# Penn-gap scaling of the dielectric contrast

If the electrons of a crystalline phase (c) and of an amorphous phase (a) each respond to light as a single oscillator, the electronic dielectric constants of the two phases are related by

$$
\frac{\varepsilon_c-1}{\varepsilon_a-1}=\frac{N_c}{N_a}\left(\frac{E_a}{E_c}\right)^2 . \tag{1}
$$

Here $N$ is the number density of participating valence electrons and $E$ is the average optical gap of each phase. We derive Eq. (1) from first-order perturbation theory and the oscillator-strength sum rule. We then determine which average $E$ stands for when the absorption is spread over a band, connect it to the gap of the linearised Penn model, and evaluate it for a model of Ge₂Sb₂Te₅.

## 1. Conventions and premises

We use SI units. The electron has charge $-e$ and the free-electron mass $m$. The electric field is written $\mathcal F$, which keeps the letter $E$ for energies. The polarisation $P$ is the induced dipole moment per volume, and the susceptibility $\chi$ and relative permittivity $\varepsilon$ are defined by

$$
P=\varepsilon_0\chi\,\mathcal F,\qquad \varepsilon=1+\chi .
$$

Without a frequency argument, $\varepsilon$ and $\chi$ denote the limit $\omega\to0$ of the electronic response. The following premises apply to each phase separately.

**P1. Rigid background.** The nuclei are clamped. They and the non-participating electrons form a background that does not polarise. The remaining $\mathcal N$ electrons in the sample volume $\Omega$ are the participating electrons, with density $N=\mathcal N/\Omega$.

**P2. Independent electrons in a local potential.** Each participating electron obeys the nonrelativistic Hamiltonian

$$
h=\frac{\mathbf p^2}{2m}+V(\mathbf r),
$$

where $V$ is a function of position. It may be periodic or disordered. The sample is finite, and $h$ has a complete orthonormal set of bound spin orbitals $|j\rangle$ with energies $w_j$.

**P3. Gapped ground state.** The lowest $\mathcal N$ spin orbitals are filled, the others are empty, and a nonzero energy gap separates the two sets. There are therefore no free carriers. The index $i$ labels filled orbitals, $u$ labels empty ones, and $j$ runs over both.

**P4. Weak, uniform field.** The field acting on an electron is the macroscopic field. It is uniform over the sample, is switched on slowly and is treated to first order. The photon energy $\hbar\omega$ lies below the absorption threshold $W_{\min}$, the smallest energy of a dipole-allowed transition from a filled to an empty orbital.

**P5. Isotropy.** The susceptibility is a scalar, so it is enough to calculate the response along one axis, $x$.

**P6. Single oscillator.** All dipole-allowed transitions from filled to empty orbitals have the same energy $E$.

Sections 2 and 3 use P1 to P5. Premise P6 enters in Section 4 and is relaxed in Section 5.

## 2. The susceptibility as a sum over transitions

Take the field $\mathcal F(t)=\mathcal F_0\cos\omega t$ along $x$. An electron of charge $-e$ then has the additional potential energy $e x\mathcal F(t)$. We write

$$
\Delta_{ji}=w_j-w_i,\qquad x_{ji}=\langle j|x|i\rangle
$$

for the transition energies and the position matrix elements.

The ground state is a Slater determinant of the filled orbitals, and the field mixes other orbitals into each of them. Mixing one filled orbital into another adds a determinant with two equal columns, which vanishes. The first-order change in the coefficient of the orbital itself is a phase, which drops out of expectation values. What remains is the admixture of empty orbitals:

$$
|\psi_i(t)\rangle=e^{-\mathrm i w_it/\hbar}\Big(|i\rangle+\sum_u c_{ui}(t)\,|u\rangle\Big).
$$

Insert this into the time-dependent Schrödinger equation, project on $\langle u|$, and keep the terms of first order in $\mathcal F_0$. The result is

$$
\mathrm i\hbar\,\dot c_{ui}=\Delta_{ui}\,c_{ui}+e\,x_{ui}\,\mathcal F_0\cos\omega t . \tag{2}
$$

Because the field is switched on slowly and is not resonant (P4), the amplitude follows the drive and has no part that oscillates freely at $\Delta_{ui}/\hbar$. Write the cosine as half the sum of $e^{-\mathrm i\omega t}$ and $e^{\mathrm i\omega t}$ and match the coefficient of each exponential in Eq. (2):

$$
c_{ui}(t)=-\frac{e\,x_{ui}\mathcal F_0}{2}\left[\frac{e^{-\mathrm i\omega t}}{\Delta_{ui}-\hbar\omega}+\frac{e^{\mathrm i\omega t}}{\Delta_{ui}+\hbar\omega}\right]. \tag{3}
$$

The dipole moment induced in orbital $i$ is the first-order change of $-e\langle\psi_i|x|\psi_i\rangle$. It consists of the cross terms between $|i\rangle$ and the admixed orbitals:

$$
d_i=-2e\,\mathrm{Re}\sum_u x_{iu}\,c_{ui}
=e^2\mathcal F(t)\sum_u|x_{ui}|^2\left[\frac1{\Delta_{ui}-\hbar\omega}+\frac1{\Delta_{ui}+\hbar\omega}\right].
$$

In the second step we used $x_{iu}x_{ui}=|x_{ui}|^2$ and the fact that both exponentials in Eq. (3) have the real part $\cos\omega t$. Over a common denominator the bracket equals $2\Delta_{ui}/(\Delta_{ui}^2-\hbar^2\omega^2)$.

Now define the dimensionless oscillator strength of a transition,

$$
f_{ji}=\frac{2m\,\Delta_{ji}\,|x_{ji}|^2}{\hbar^2}. \tag{4}
$$

Summing $d_i$ over the filled orbitals and dividing by $\Omega$ gives the polarisation. Dividing that by $\varepsilon_0\mathcal F(t)$ gives

$$
\chi(\omega)=\frac{\hbar^2e^2}{\varepsilon_0 m\,\Omega}\sum_{i,u}\frac{f_{ui}}{\Delta_{ui}^2-\hbar^2\omega^2}. \tag{5}
$$

By P3 every $\Delta_{ui}$ is positive, so no $f_{ui}$ is negative. Below the absorption threshold the susceptibility is therefore real and positive.

## 3. The sum rule fixes the total strength

The strengths in Eq. (5) depend on the orbitals, and hence on the arrangement of the atoms. Their sum does not, as a double commutator shows.

The potential $V(\mathbf r)$ commutes with $x$ (P2). With $[x,p_x]=\mathrm i\hbar$ we obtain

$$
[h,x]=-\frac{\mathrm i\hbar}{m}\,p_x,\qquad \big[x,[h,x]\big]=\frac{\hbar^2}{m}. \tag{6}
$$

Written out, the double commutator is $2xhx-x^2h-hx^2$. Take its expectation value in the orbital $|i\rangle$ and insert the complete set $|j\rangle$ between the two factors of $x$:

$$
\frac{\hbar^2}{m}=2\sum_j w_j|x_{ji}|^2-2w_i\sum_j|x_{ji}|^2=2\sum_j\Delta_{ji}|x_{ji}|^2 .
$$

By the definition (4) this says $\sum_j f_{ji}=1$, which is the Thomas–Reiche–Kuhn sum rule for one orbital.

This sum includes filled final orbitals, which Eq. (5) does not contain. To remove them, add up the rule for all $\mathcal N$ filled orbitals and separate the final orbitals into filled ones, $i'$, and empty ones, $u$:

$$
\sum_{i,i'}f_{i'i}+\sum_{i,u}f_{ui}=\mathcal N .
$$

Exchanging the two indices reverses the sign of the transition energy and leaves the squared matrix element unchanged, so $f_{i'i}=-f_{ii'}$. The first double sum cancels in pairs, and

$$
\sum_{i,u}f_{ui}=\mathcal N . \tag{7}
$$

The potential has dropped out. A change of structure at a fixed number of participating electrons can move strength from one transition energy to another, but it leaves the total unchanged. Periodicity was not used, so Eq. (7) holds for the amorphous phase as it does for the crystal.

Equation (7) allows us to treat $f_{ui}/\mathcal N$ as a set of probabilities. We define the normalised distribution of strength over the transition energy $W$, and averages with respect to it, by

$$
g(W)=\frac1{\mathcal N}\sum_{i,u}f_{ui}\,\delta(W-\Delta_{ui}),\qquad
\langle Q\rangle=\int_0^\infty Q(W)\,g(W)\,dW .
$$

We also define the plasma energy of the participating electrons through

$$
E_{\rm pl}^2=\frac{\hbar^2Ne^2}{\varepsilon_0m}. \tag{8}
$$

Equation (5) then takes the form

$$
\chi(\omega)=E_{\rm pl}^2\left\langle\frac1{W^2-\hbar^2\omega^2}\right\rangle . \tag{9}
$$

The prefactor contains the electron density, and the average contains the distribution of the transition energies.

## 4. The single oscillator and the ratio of the two phases

Under P6 the distribution is a single line, $g(W)=\delta(W-E)$. Its weight is 1 by the sum rule, so no free strength parameter remains. Equation (9) becomes

$$
\varepsilon(\omega)-1=\frac{E_{\rm pl}^2}{E^2-\hbar^2\omega^2},\qquad \hbar\omega<E, \tag{10}
$$

and in the limit $\omega\to0$

$$
\varepsilon-1=\left(\frac{E_{\rm pl}}{E}\right)^2=\frac{\hbar^2e^2}{\varepsilon_0m}\,\frac{N}{E^2}. \tag{11}
$$

The two powers of $E$ have separate origins. One is the energy denominator of the amplitude (3). The other comes from the matrix elements: with all transitions at one energy, Eqs. (4) and (7) require $\sum_{i,u}|x_{ui}|^2=\mathcal N\hbar^2/(2mE)$. Lowering the gap at a fixed electron number thus increases the summed squared matrix elements as well as reducing the denominator.

Write Eq. (11) once for each phase. The factor $\hbar^2e^2/(\varepsilon_0m)$ consists of fundamental constants and cancels in the quotient. With the symbol $r$ for the contrast ratio,

$$
r\equiv\frac{\varepsilon_c-1}{\varepsilon_a-1}=\frac{N_c/E_c^2}{N_a/E_a^2}=\frac{N_c}{N_a}\left(\frac{E_a}{E_c}\right)^2 .
$$

This is Eq. (1). It holds when both phases satisfy P1 to P6 and are compared in the low-frequency limit of their electronic response.

The quantity that scales is the susceptibility. For the dielectric constants themselves, $\varepsilon_c=1+r(\varepsilon_a-1)$ gives

$$
\frac{\varepsilon_c}{\varepsilon_a}=r-\frac{r-1}{\varepsilon_a}, \tag{12}
$$

which is smaller than $r$ whenever $r>1$.

## 5. Which average is the average gap?

Now drop P6 and let $g(W)$ have any shape. At $\omega\to0$, Eq. (9) reads $\chi=E_{\rm pl}^2\langle W^{-2}\rangle$. This has the form of Eq. (11) if we define the average optical gap as

$$
E=\langle W^{-2}\rangle^{-1/2}. \tag{13}
$$

With this definition, Eq. (1) follows from P1 to P5 alone. For a single line, Eq. (13) returns the energy of that line.

Two bounds locate $E$ within the spectrum. Every allowed transition has $W\ge W_{\min}$, so $\langle W^{-2}\rangle\le W_{\min}^{-2}$. The function $W^{-2}$ is convex for positive $W$, so Jensen's inequality gives $\langle W^{-2}\rangle\ge\langle W\rangle^{-2}$. Together they give

$$
W_{\min}\le E\le\langle W\rangle . \tag{14}
$$

Both inequalities become equalities for a single line and are strict for a spectrum of nonzero width. For such a spectrum the average gap lies above the absorption threshold and below the mean transition energy.

Suppose that we describe each spectrum by some other reference energy $E_{\rm ref}$, for example its threshold. Define the shape factor $A=E_{\rm ref}^2\langle W^{-2}\rangle$. Then $\chi=A\,E_{\rm pl}^2/E_{\rm ref}^2$, and

$$
r=\frac{A_c}{A_a}\,\frac{N_c}{N_a}\left(\frac{E_{{\rm ref},a}}{E_{{\rm ref},c}}\right)^2 . \tag{15}
$$

If the two spectra are stretched copies of each other, both can be written as $g(W)=G(W/E_{\rm ref})/E_{\rm ref}$ with one function $G$. Substituting $s=W/E_{\rm ref}$ gives

$$
A=\int_0^\infty \frac{G(s)}{s^2}\,ds ,
$$

which is the same number for both phases. The shape factors then cancel, and the reference energies may be used in Eq. (1) in place of the average gaps. For spectra of different shape the factor $A_c/A_a$ has to be kept.

## 6. The Penn gap

The Penn model starts from a free-electron gas of density $N=k_F^3/(3\pi^2)$, with Fermi wave number $k_F$ and Fermi velocity $v_F=\hbar k_F/m$, and opens the same gap $E_G$ in every direction on the Fermi sphere. We use its linearised form, to which the terms Penn gap and Penn spectrum refer throughout. This form is defined by three premises that take the place of P2.

1. A plane wave of wave vector $(k_F-q)\hat{\mathbf k}$, with $q\ge0$, is coupled to the single partner $-(k_F+q)\hat{\mathbf k}$ of the same spin by the matrix element $E_G/2$. The lower level of each such pair is filled and the upper level is empty.
2. The kinetic energies of the two partners, measured from the Fermi energy, are $-\hbar v_Fq$ and $+\hbar v_Fq$. Their velocities are $+v_F\hat{\mathbf k}$ and $-v_F\hat{\mathbf k}$.
3. The number of pairs per volume in the interval $dq$, including spin, has its Fermi-surface value $2\cdot4\pi k_F^2\,dq/(2\pi)^3=k_F^2\,dq/\pi^2$, and integrals over $q$ run from zero to infinity.

### Transition energies

With $\xi=2\hbar v_Fq$, the Hamiltonian of one pair and the $x$ component of its velocity operator are

$$
h_q=\frac12\begin{pmatrix}-\xi&E_G\\E_G&\xi\end{pmatrix},\qquad
v_x=v_F\cos\theta\begin{pmatrix}1&0\\0&-1\end{pmatrix},
$$

where $\theta$ is the angle between $\hat{\mathbf k}$ and the field. The eigenvalues of $h_q$ are $\pm W/2$, with the transition energy

$$
W=\sqrt{E_G^2+\xi^2}.
$$

The threshold of the spectrum is therefore $E_G$. Define an angle $\beta$ by $\cos\beta=\xi/W$ and $\sin\beta=E_G/W$. The lower eigenvector is $(\cos\frac\beta2,\,-\sin\frac\beta2)$ and the upper one is $(\sin\frac\beta2,\,\cos\frac\beta2)$. The velocity matrix element between them is

$$
v_{ui}=v_F\cos\theta\cdot2\sin\tfrac\beta2\cos\tfrac\beta2=v_F\cos\theta\,\frac{E_G}{W}.
$$

### Oscillator strengths

For extended states we express the strength through the velocity. The relation $v_x=(\mathrm i/\hbar)[h,x]$ gives $|v_{ui}|=\Delta_{ui}|x_{ui}|/\hbar$, so Eq. (4) becomes $f_{ui}=2m|v_{ui}|^2/\Delta_{ui}$. For one pair,

$$
f=2mv_F^2\cos^2\theta\,\frac{E_G^2}{W^3}.
$$

The average of $\cos^2\theta$ over directions is $1/3$, and $dq=d\xi/(2\hbar v_F)$. The strength per volume in the interval $d\xi$ is then

$$
\frac{k_F^2}{\pi^2}\,\frac{d\xi}{2\hbar v_F}\,\frac{2mv_F^2}{3}\,\frac{E_G^2}{W^3}
=\frac{k_F^3}{3\pi^2}\,\frac{E_G^2}{W^3}\,d\xi
=N\,\frac{E_G^2}{W^3}\,d\xi . \tag{16}
$$

The substitution $t=\xi/W$ simplifies the integrals over this distribution. The variable $t$ runs from 0 to 1, and

$$
dt=\frac{E_G^2}{W^3}\,d\xi,\qquad \frac1{W^2}=\frac{1-t^2}{E_G^2}.
$$

The strength (16) is thus $N\,dt$, whose integral is $N$. The model satisfies the sum rule (7), and an average over its spectrum is an integral over $t$ from 0 to 1.

### Static response

The average required by Eq. (13) is

$$
\langle W^{-2}\rangle=\frac1{E_G^2}\int_0^1(1-t^2)\,dt=\frac{2}{3E_G^2}.
$$

Hence

$$
\varepsilon-1=\frac23\left(\frac{E_{\rm pl}}{E_G}\right)^2,\qquad E=\sqrt{\frac32}\,E_G . \tag{17}
$$

The mean transition energy is $\langle W\rangle=\int_0^\infty E_G^2\,d\xi/(E_G^2+\xi^2)=\pi E_G/2$. The three energies $E_G$, $\sqrt{3/2}\,E_G$ and $\pi E_G/2$ are in the order that Eq. (14) demands.

The shape factor with respect to the threshold is $A=2/3$, whatever the values of $N$ and $E_G$. If both phases are described by this model, it cancels in Eq. (15). **Equation (1) then holds with the Penn gaps in place of the average gaps.** If instead the crystal had the Penn spectrum and the amorphous phase a single line, thresholds inserted in Eq. (1) would overestimate $r$ by the factor $3/2$.

### Response below the threshold

Put $y=\hbar\omega/E_G$, with $0<y<1$. In Eq. (9) we have $W^2-\hbar^2\omega^2=E_G^2\,[1-y^2(1-t^2)]/(1-t^2)$, so

$$
\chi(\omega)=\frac{E_{\rm pl}^2}{E_G^2}\,\Phi(y),\qquad
\Phi(y)=\int_0^1\frac{(1-t^2)\,dt}{1-y^2(1-t^2)} .
$$

The integrand equals $y^{-2}\,[(1-y^2+y^2t^2)^{-1}-1]$. The first term integrates to an arctangent, and $\arctan(y/\sqrt{1-y^2})=\arcsin y$. The result is

$$
\Phi(y)=\frac1{y^2}\left[\frac{\arcsin y}{y\sqrt{1-y^2}}-1\right], \tag{18}
$$

which tends to $2/3$ as $y\to0$, in agreement with Eq. (17).

## 7. Consequences

### Density and gap contributions

Write $N=zn$, where $n$ is the number density of atoms and $z$ the mean number of participating electrons per atom. The logarithm of Eq. (1) is a sum of three terms:

$$
\ln r=\ln\frac{z_c}{z_a}+\ln\frac{n_c}{n_a}+2\ln\frac{E_a}{E_c}. \tag{19}
$$

If the same electrons participate in both phases, the first term vanishes and the ratio is independent of the count $z$. A given logarithmic decrease of the gap then contributes twice as much as the same logarithmic increase of the density. In general, the crystal has the larger dielectric constant when $E_c/E_a<\sqrt{N_c/N_a}$.

### Contrast at a finite photon energy

For two single oscillators and a photon energy below both gaps, Eq. (10) gives

$$
r(\omega)=\frac{\varepsilon_c(\omega)-1}{\varepsilon_a(\omega)-1}=\frac{N_c}{N_a}\,\frac{E_a^2-\hbar^2\omega^2}{E_c^2-\hbar^2\omega^2}. \tag{20}
$$

Its derivative with respect to $\hbar^2\omega^2$ is $(N_c/N_a)(E_a^2-E_c^2)/(E_c^2-\hbar^2\omega^2)^2$. For $E_c<E_a$ this is positive, so the contrast ratio rises with photon energy from the static value (1).

For two Penn spectra, and a photon energy below both thresholds, the corresponding result is

$$
r_{\rm Penn}(\omega)=r\,\frac{\Phi(\hbar\omega/E_{G,c})}{\Phi(\hbar\omega/E_{G,a})}. \tag{21}
$$

### Separating density and gap

A static dielectric constant fixes the combination $N/E^2$. The dispersion separates the two factors, because by Eq. (10) the quantity $1/\chi$ is a linear function of $\hbar^2\omega^2$. Let $\chi_1$ and $\chi_2$ be the susceptibilities of one phase at two frequencies $\omega_1<\omega_2$ below its gap. Equating the two expressions $E_{\rm pl}^2=\chi_k(E^2-\hbar^2\omega_k^2)$, for $k=1$ and $2$, and solving gives

$$
E^2=\hbar^2\,\frac{\chi_2\omega_2^2-\chi_1\omega_1^2}{\chi_2-\chi_1},\qquad
E_{\rm pl}^2=\hbar^2\,\frac{\chi_1\chi_2(\omega_2^2-\omega_1^2)}{\chi_2-\chi_1}.
$$

Equation (8) then yields $N$. This inversion rests on P6.

### A local field

Suppose that, in place of the macroscopic field of P4, the electrons feel $\mathcal F+LP/\varepsilon_0$ with a constant $L$. Let their oscillator energy without this term be $E_0$, and let $\chi_0=E_{\rm pl}^2/(E_0^2-\hbar^2\omega^2)$. Then $P=\varepsilon_0\chi_0(\mathcal F+LP/\varepsilon_0)$, and solving for $P$ gives

$$
\chi(\omega)=\frac{\chi_0}{1-L\chi_0}=\frac{E_{\rm pl}^2}{E_0^2-LE_{\rm pl}^2-\hbar^2\omega^2}.
$$

Provided that $E_0^2>LE_{\rm pl}^2$, this is Eq. (10) with the same $N$ and with $E^2=E_0^2-LE_{\rm pl}^2$. Equation (1) keeps its form when $E$ is taken as the energy of the pole of the macroscopic susceptibility.

## 8. Numerical illustration: a model of Ge₂Sb₂Te₅

Consider a model with the composition Ge₂Sb₂Te₅ whose two phases satisfy P1 to P6. All its parameters are assumed round values, so the results are properties of the model and are not data for the material.

- **Participating electrons.** We assume that the valence p electrons participate in both phases: 2 per Ge atom, 3 per Sb atom and 4 per Te atom. This makes 30 electrons per formula unit of nine atoms, or $z$ = 3.33.
- **Atom densities.** We assume $n_a$ = 3.0 × 10²² cm⁻³ and $n_c$ = 3.2 × 10²² cm⁻³.
- **Average gaps.** We assume $E_a$ = 3.0 eV and $E_c$ = 2.0 eV.

The electron density follows from $N=zn$, the plasma energy from Eq. (8) and the dielectric constant from Eq. (11). The last row of the table gives the Penn gap that produces the same static response according to Eq. (17).

| Quantity | Amorphous | Crystalline |
|---|---|---|
| Electron density $N$ (cm⁻³) | 1.00 × 10²³ | 1.07 × 10²³ |
| Plasma energy $E_{\rm pl}$ (eV) | 11.7 | 12.1 |
| Susceptibility $\varepsilon-1$ | 15.3 | 36.8 |
| Dielectric constant $\varepsilon$ | 16.3 | 37.8 |
| Equivalent Penn gap $E_G$ (eV) | 2.45 | 1.63 |

The density factor in Eq. (1) is $N_c/N_a$ = 1.067 and the gap factor is $(E_a/E_c)^2$ = 2.25. Their product is the contrast ratio $r$ = 2.40, which equals the quotient of the two susceptibilities in the table. The ratio of the dielectric constants, Eq. (12), is smaller: $\varepsilon_c/\varepsilon_a$ = 2.31.

To see the role of the electron count, assume that 2 valence s electrons per atom participate as well, at unchanged average gaps. Both susceptibilities then grow by the factor 1.60, and $r$ stays at 2.40.

A photon energy of 0.8 eV lies below both average gaps and both Penn gaps. There the single-oscillator ratio (20) is 2.65, and the ratio (21) for the equivalent Penn spectra is 2.73. Both exceed the static value. The two descriptions share the same static contrast by construction, and their difference at this photon energy comes from the shape of the spectrum.

The contrast ratio $r(\omega)$ is plotted against photon energy for both descriptions, at fixed $N_c/N_a$ = 1.067 and average gaps $E_a$ = 3.0 eV and $E_c$ = 2.0 eV. Both curves start from the static value 2.40 and stay close together at low photon energy. The Penn ratio then rises faster, because the threshold of the crystalline Penn spectrum, $E_{G,c}$ = 1.63 eV, lies below the single line at $E_c$.

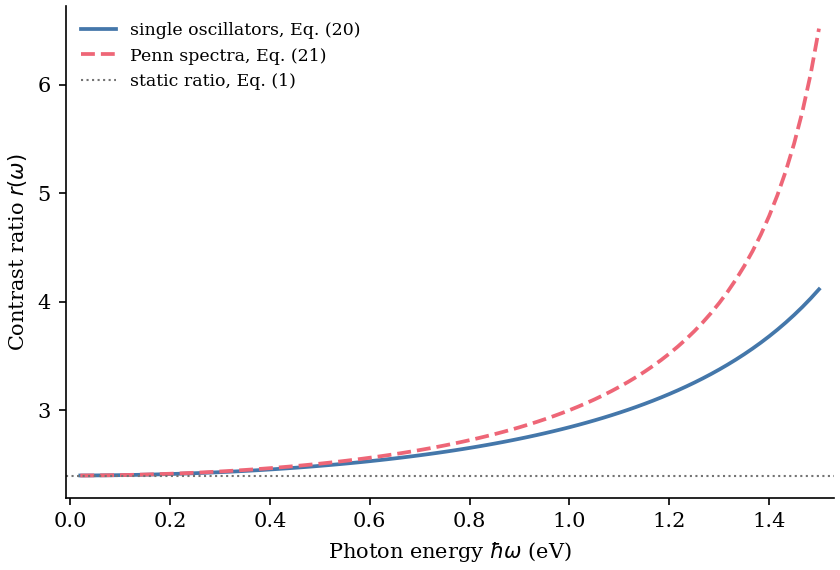

Finally, Eq. (19) divides the static contrast between its two sources. The higher density of the model crystal supplies 7.4 % of $\ln r$, and its smaller average gap supplies 92.6 %. With the density change alone, the dielectric constant would rise from 16.3 to 17.3. With the gap change alone it would rise to 35.5, and with both it reaches 37.8. In this model the reduction of the average gap accounts for most of the dielectric contrast.